## Appendix: The half twist and the π energy of Heilbronner's Möbius annulenes

### Model and conventions

A ring of $N=4n$ p orbitals, labelled $j=0,\dots,N-1$, holds $N$ electrons. We use Hückel theory with an orthonormal basis, a common Coulomb integral $\alpha$ and nearest-neighbour coupling, leaving out electron repulsion and the σ frame. The axis of orbital $j$ is turned through an angle $\varphi_j$ about the local direction of the ring. Parallel neighbours are coupled by $\beta<0$ and perpendicular ones are uncoupled, so resolving one orbital along the axis of its neighbour gives

$$H_{jl}=\beta\cos(\varphi_j-\varphi_l).\tag{1}$$

Write $H=\alpha\mathbf 1+\beta M$ and the total π energy as $E_\pi=N\alpha+\beta X$. A larger $X$ means a more stable system. An evenly spread half twist is $\varphi_j=j\pi/N$.

For the planar ring, $M$ is the adjacency matrix $A$, with eigenvalues $2\cos(2\pi k/N)$. The levels with $|k|\le n-1$ are filled, and two electrons remain in the nonbonding pair $k=\pm n$. Hence

$$X_0=4\sum_{k=-(n-1)}^{n-1}\cos\frac{2\pi k}{N}=4\cot\frac{\pi}{N}.\tag{2}$$

We model the transition state of the conrotatory ring closure of butadiene as the evenly twisted ring with $N=4$, giving the forming bond the same $\beta$ as the other three. The reactant is the planar four-site chain, with eigenvalues $2\cos(m\pi/5)$ for $m=1,\dots,4$, so that $X_{\rm chain}=2\sqrt5$.

### A wrong attempt

**The following argument contains a faulty line, and its conclusion is false.**

1. After a half twist, the last orbital meets the first with reversed phase, so the closing bond changes sign.
2. Therefore $M=B$, where $B$ has the entry $-1$ for the closing bond and $+1$ for every other bond.
3. The eigenvectors of $B$ are waves $c_j=e^{ij\theta}$ with $c_{j+N}=-c_j$. This requires $e^{iN\theta}=-1$ and gives the eigenvalues

   $$x_k=2\cos\frac{(2k+1)\pi}{N}.\tag{3}$$

4. The levels $k$ and $-k-1$ are degenerate. The $2n$ positive ones, $k=-n,\dots,n-1$, take all $4n$ electrons in a closed shell, with

   $$2\sum_{k=-n}^{n-1}x_k=\frac{4}{\sin(\pi/N)}.\tag{4}$$

5. Taking this sum as $X$ and subtracting (2) gives $X-X_0=4\tan(\pi/2N)>0$. **Wrong conclusion:** the twist stabilises the ring. For $N=4$, $X=4\sqrt2$ exceeds even $X_{\rm chain}$, which puts the transition state below the reactant in π energy.

### The symptom

The conclusion violates a bound that follows from (1) for any set of angles. Let $C$ and $S$ be the diagonal matrices with entries $\cos\varphi_j$ and $\sin\varphi_j$. The addition theorem for the cosine gives

$$M=CAC+SAS,\qquad C^2+S^2=\mathbf 1.$$

Let $P$ be the ground-state density matrix of the twisted ring, which has trace $N$ and eigenvalues between 0 and 2. Define $Q=CPC+SPS$. Its trace is also $N$, and both $Q$ and

$$2\,\mathbf 1-Q=C(2\,\mathbf 1-P)C+S(2\,\mathbf 1-P)S$$

are positive semidefinite. In the eigenbasis of $A$, the diagonal elements of $Q$ are therefore admissible occupation numbers of the planar ring. No such occupation gives a larger sum than filling the most bonding levels first, so

$$X=\operatorname{tr}(PM)=\operatorname{tr}(QA)\le X_0.\tag{5}$$

No twist can lower the π energy of this model below that of the planar ring. The positive difference in line 5 thus reveals an error.

### The faulty line

Line 2 is at fault. It takes the sign of each coupling from (1) but keeps the magnitude belonging to parallel orbitals. The half twist that inverts the closing bond also misaligns every pair of neighbouring axes by $\pi/N$.

### The mended derivation

Equation (1) with $\varphi_j=j\pi/N$ gives

$$H_{j,j+1}=\beta\cos\frac{\pi}{N}\equiv\beta'\quad(j=0,\dots,N-2),$$

$$H_{N-1,0}=\beta\cos\frac{(N-1)\pi}{N}=-\beta'.$$

Thus $H=\alpha\mathbf 1+\beta'B$. Equations (3) and (4) are properties of $B$ and remain valid, but the orbital energies are $\alpha+\beta'x_k$. The total is

$$E_\pi-N\alpha=\frac{4\beta'}{\sin(\pi/N)}=4\beta\cot\frac{\pi}{N}.\tag{6}$$

By (2), **the evenly twisted Möbius ring has the same π energy as the planar Hückel $4n$ ring**, and it reaches the bound (5). The weakening of the bonds cancels the gain from the sign inversion.

The mended curve passes through every point of the planar rings, while the wrong attempt lies above them and so breaks the bound (5) at every size. The plot shows the π binding per electron, $X/N$, with the formulas for the even half twist drawn as continuous curves, although only $N=4n$ describes a ring of this model. The error is largest at $N=4$ and fades as neighbouring axes become nearly parallel, with the two curves approaching $4/\pi$ from opposite sides.

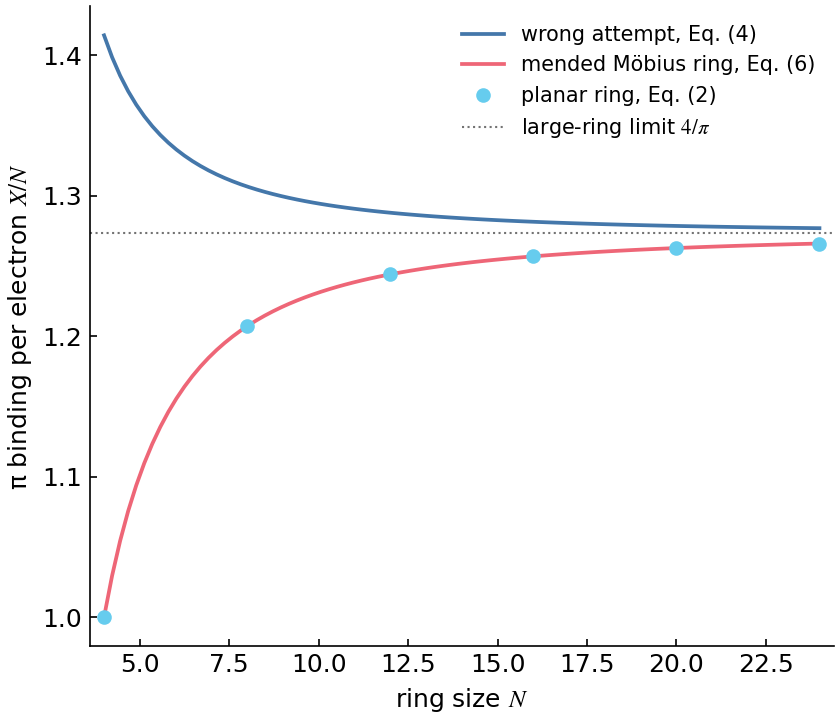

The twist does change the shell structure. The half-filled nonbonding pair of the planar ring gives way to a closed shell, whose frontier levels have $x_k=\pm2\sin(\pi/N)$. The gap between them is

$$\Delta=4|\beta'|\sin\frac{\pi}{N}=2|\beta|\sin\frac{2\pi}{N}.\tag{7}$$

### Size of the error for the conrotatory transition state

For $N=4$, $\beta'=\beta/\sqrt2$. The doubly degenerate levels lie at $\alpha\pm\beta$, whereas the wrong attempt puts them at $\alpha\pm\sqrt2\,\beta$. With an assumed $\beta$ of −2.5 eV, the model gives the following values.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| $X$ | $4\sqrt2$ | $4$ |
| $E_\pi-4\alpha$ (eV) | -14.14 | -10.00 |
| $E_\pi$ relative to the planar ring (eV) | -4.14 | 0 |
| $E_\pi$ relative to the butadiene chain (eV) | -2.96 | 1.18 |
| Gap $\Delta$ (eV) | 7.07 | 5.00 |

The slip overstates both the π binding energy and the gap by a factor of $\sqrt2$, or 41 %. The energy error is $4(\sqrt2-1)|\beta|$, or 4.14 eV, and accounts for the whole of the supposed stabilisation. It also reverses the sign of the π contribution to the barrier: the model transition state lies above the reactant by $(2\sqrt5-4)|\beta|$, or 1.18 eV.